# Distortion cancellation limit from gain and phase error

## Statement

An inline predistorter adds a cancelling product to the third-order distortion of an amplifier. At the output and at one frequency, let the cancelling product have $1+d$ times the amplitude of the original distortion, with $d>-1$, and let its phase differ by $p$ from perfect opposition. The residual distortion power, divided by the original distortion power, is

$$
\rho(d,p)=1+(1+d)^2-2(1+d)\cos p = d^2+4(1+d)\sin^2\frac p2 .
$$

For small errors the leading part is

$$
\rho\simeq d^2+p^2 ,\qquad p\ \text{in radians},
$$

and the remainder satisfies

$$
\left|\rho-(d^2+p^2)\right|\le |d|\,p^2+(1+d)\frac{p^4}{12}.
$$

The cancellation in decibels is $S=-10\log_{10}\rho$. It is positive when the predistorter lowers the distortion, which happens if and only if $1+d<2\cos p$.

Three special cases follow:

| Condition | Residual power ratio |
|---|---|
| phase error zero | $d^2$ |
| amplitude error zero | $4\sin^2(p/2)$ |
| amplitude set to its best value at fixed $p$, with $\cos p>0$ | $\sin^2 p$ |

## Premises and conventions

1. A phasor $Y$ at frequency $f$ stands for the signal $\mathrm{Re}\,(Y e^{i2\pi ft})$. A delay $\tau$ therefore multiplies a phasor by $e^{-i2\pi f\tau}$.
2. The push-pull amplifier has two identical halves, driven by $u$ and $-u$, and its output is the difference of their outputs. Each half responds with $\sum_{n=0}^{N}H_n[u^n]$, where each $H_n$ is a linear time-invariant filter.
3. The predistorter has a linear path of unit gain and a cubic path in parallel. For an input $x$ it delivers $u=x+Q[x^3]$, where $Q$ is a linear time-invariant filter.
4. Distortion means the part of the output that is of third order in the input amplitude. Original and residual distortion are compared at the same input $x$ and in the same load resistance.
5. At the frequency considered, the original distortion and the cancelling product are both nonzero.

## Proof

### Step 1: the push-pull output

Subtracting the outputs of the two halves gives

$$
y=\sum_{n=0}^{N}H_n\!\left[u^n-(-u)^n\right].
$$

The bracket vanishes for even $n$ and equals $2u^n$ for odd $n$. With $G=2H_1$ and $K=2H_3$,

$$
y=G[u]+K[u^3]+\text{terms in }u^5,u^7,\dots
$$

The even orders are removed by the symmetry of the amplifier, so the predistorter has the third order as the lowest order of distortion to cancel.

### Step 2: the two third-order contributions

Replace $x$ by $\varepsilon x$ and collect powers of $\varepsilon$. The predistorter output becomes

$$
u=\varepsilon x+\varepsilon^3Q[x^3].
$$

Its cube is

$$
u^3=\varepsilon^3x^3+3\varepsilon^5x^2\,Q[x^3]+\dots ,
$$

where the omitted terms are of order $\varepsilon^7$ and higher. The fifth and higher powers of $u$ begin at $\varepsilon^5$. The coefficient of $\varepsilon^3$ in the output is therefore

$$
y_3=K[x^3]+G\big[Q[x^3]\big].
$$

The first term is the distortion without the predistorter. The second is the cancelling product, made in the cubic path and carried through the linear response of the amplifier.

Let $C(f)$ be the phasor of $x^3$ at frequency $f$, and let $G(f)$, $K(f)$ and $Q(f)$ be the frequency responses of the filters. Then

$$
Y_3(f)=\left[K(f)+G(f)Q(f)\right]C(f).
$$

Perfect cancellation requires $GQ=-K$. The errors $d$ and $p$ are defined by the departure from this condition:

$$
\frac{G(f)Q(f)}{K(f)}=-(1+d)\,e^{ip}.
$$

Every nonzero complex number can be written in this form with $1+d>0$ and real $p$, so the definition places no further restriction on the filters. It gives

$$
Y_3(f)=K(f)C(f)\left[1-(1+d)e^{ip}\right].
$$

### Step 3: the power ratio

A phasor $Y$ across a load resistance $R_L$ delivers the mean power $|Y|^2/(2R_L)$. The original distortion has the phasor $KC$. Dividing the two powers cancels $R_L$ and $|KC|^2$:

$$
\rho=\left|1-(1+d)e^{ip}\right|^2 .
$$

Multiplying by the complex conjugate gives

$$
\rho=\left[1-(1+d)e^{ip}\right]\left[1-(1+d)e^{-ip}\right]
=1+(1+d)^2-(1+d)\left(e^{ip}+e^{-ip}\right).
$$

Since $e^{ip}+e^{-ip}=2\cos p$, this is the first form in the statement.

For the second form, insert $\cos p=1-2\sin^2(p/2)$:

$$
\rho=1+(1+d)^2-2(1+d)+4(1+d)\sin^2\frac p2 .
$$

The first three terms are the square of $1-(1+d)=-d$, so their sum is $d^2$. Both remaining terms of $\rho$ are nonnegative. The residual therefore vanishes if and only if $d=0$ and $p$ is a multiple of $2\pi$.

### Step 4: the condition for improvement

Subtract 1 from the first form and factor:

$$
\rho-1=(1+d)\left[(1+d)-2\cos p\right].
$$

Because $1+d>0$, the sign of $\rho-1$ is the sign of the bracket. Hence $\rho<1$ if and only if $1+d<2\cos p$. For equal amplitudes, $d=0$, the condition is $\cos p>1/2$, so a phase error with $|p|<\pi/3$ lowers the distortion, and one with $\pi/3<|p|\le\pi$ raises it.

### Step 5: small errors

For $s\ge0$, $\sin s\le s$. Integration from 0 to $s$ gives $1-\cos s\le s^2/2$, or $\cos s\ge1-s^2/2$. A second integration gives $\sin s\ge s-s^3/6$. Integrating both bounds on the sine from 0 to $p\ge0$ yields

$$
\frac{p^2}{2}-\frac{p^4}{24}\le1-\cos p\le\frac{p^2}{2}.
$$

All three members are even in $p$, so the bounds hold for negative $p$ as well. Since $4\sin^2(p/2)=2-2\cos p$,

$$
4\sin^2\frac p2=p^2-e,\qquad 0\le e\le\frac{p^4}{12}.
$$

Substitution into the second form of $\rho$ gives

$$
\rho-(d^2+p^2)=(1+d)(p^2-e)-p^2=d\,p^2-(1+d)e .
$$

The triangle inequality and the bound on $e$ give the remainder bound in the statement. Dividing it by $d^2+p^2$, and using $p^2\le d^2+p^2$, gives for errors that are not both zero

$$
\frac{|\rho-(d^2+p^2)|}{d^2+p^2}\le|d|+(1+d)\frac{p^2}{12}.
$$

The right side tends to zero as $d$ and $p$ tend to zero together. This proves that $d^2+p^2$ is the leading part, whatever the ratio of the two errors. In this limit an amplitude error and a phase error of the same number, the latter in radians, leave equal residual powers. $\square$

## Consequences for alignment

### Best amplitude at a fixed phase error

Completing the square in $1+d$ gives

$$
\rho=\left[(1+d)-\cos p\right]^2+\sin^2p .
$$

For $\cos p>0$ the smallest value is reached at $1+d=\cos p$, and it equals $\sin^2p$. A gain adjustment of the cubic path cannot lower the residual below this value. In the same way, the second form of $\rho$ shows that a phase adjustment cannot lower it below $d^2$.

### Permitted errors for a required cancellation

Let the required cancellation be $S_0>0$ in decibels, and set $r=10^{-S_0/20}$, so that $0<r<1$. The requirement is $\rho\le r^2$. In the complex plane, the point $(1+d)e^{ip}$ must lie in the disc of radius $r$ about the point 1.

If $\cos p\le0$, the first form gives $\rho>1$, and the requirement fails. If $\cos p>0$, the completed square shows that a solution exists if and only if $|\sin p|\le r$. The permitted amplitude ratios are then

$$
\cos p-\sqrt{r^2-\sin^2p}\;\le\;1+d\;\le\;\cos p+\sqrt{r^2-\sin^2p}.
$$

The lower limit is positive because $\cos^2p-(r^2-\sin^2p)=1-r^2>0$. With $p$ taken between $-\pi$ and $\pi$, the largest permitted phase error is $\arcsin r$, and it requires $1+d=\sqrt{1-r^2}$. If the amplitudes are equal, the special case $4\sin^2(p/2)\le r^2$ gives the smaller limit $|p|\le2\arcsin(r/2)$.

### Many carriers and a wide band

The phasor $C(f)$ contains the sum of all third-order beats of the carriers that fall at $f$. Both contributions to $Y_3$ contain this same sum. The ratio $\rho$ at $f$ therefore applies to the composite distortion there, whatever the number and phases of the carriers.

Suppose that over a band $|d|\le d_m$ and $|p|\le p_m\le\pi$. Then $d^2\le d_m^2$, $1+d\le1+d_m$ and $\sin^2(p/2)\le\sin^2(p_m/2)$. The second form of $\rho$ gives, at every distortion frequency in the band,

$$
\rho\le d_m^2+4(1+d_m)\sin^2\frac{p_m}{2}.
$$

## Numerical illustration: cable-television amplifier

A model push-pull cable-television amplifier with an inline predistorter is considered up to 550 MHz. The cancelling product is assumed to be 0.5 dB too strong at all frequencies and to arrive late by an assumed 10 ps. The delay is taken as the sole source of phase error. Without the predistorter, the composite third-order distortion at the upper band edge is assumed to lie 62 dB below the carrier. The required cancellation is 26 dB.

**Errors.** The amplitude ratio follows from its decibel value $A$ as $1+d=10^{A/20}$, which gives $d=$ 0.0593. The delay gives $p=-2\pi f\tau$. At the upper band edge this is −0.0346 rad, or −1.98 degrees.

**Residual.** The first form of $\rho$ gives

- residual power ratio: 0.00478;
- cancellation: 23.2 dB;
- residual distortion: 85.2 dB below the carrier.

The small-error expression $d^2+p^2$ gives the ratio 0.00471 and a cancellation of 23.3 dB. Since $d$ is the same at all frequencies and $|p|$ grows with $f$ while staying below $\pi$, the cancellation is smallest at the upper band edge.

**Which error to correct.** The requirement is not met. Removing the delay error alone would leave $\rho=d^2$, a cancellation of 24.5 dB, which still misses the requirement. The gain of the cubic path must therefore be reduced.

With the delay error left in place, the permitted amplitude ratios at the upper band edge run from -0.33 dB to 0.30 dB. The best setting, $1+d=\cos p$, is reached by lowering the cubic-path gain by 0.51 dB. The residual ratio there becomes $\sin^2p$, and the cancellation rises to 29.2 dB, which meets the requirement. With this setting kept over the band, the second form of $\rho$ again increases with $|p|$, so the requirement is met at every lower distortion frequency as well.

The plot below shows the cancellation at 550 MHz against the amplitude error $A$ of the cancelling product, for delays of 5, 10 and 20 ps. At 10 ps the curve exceeds the required 26 dB only in a window around its peak, and the assumed amplitude error lies to the right of this window. At 20 ps the whole curve stays below the requirement, so no gain adjustment alone is sufficient.

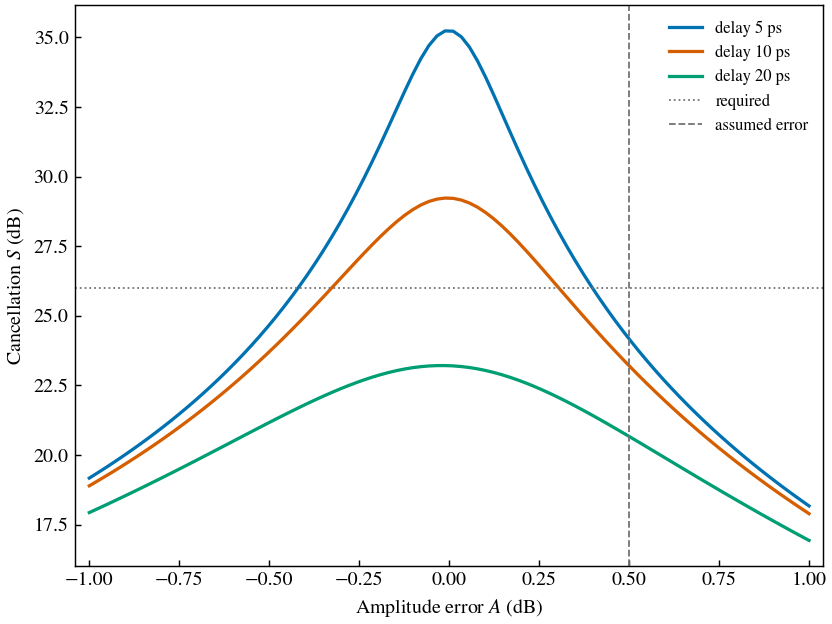

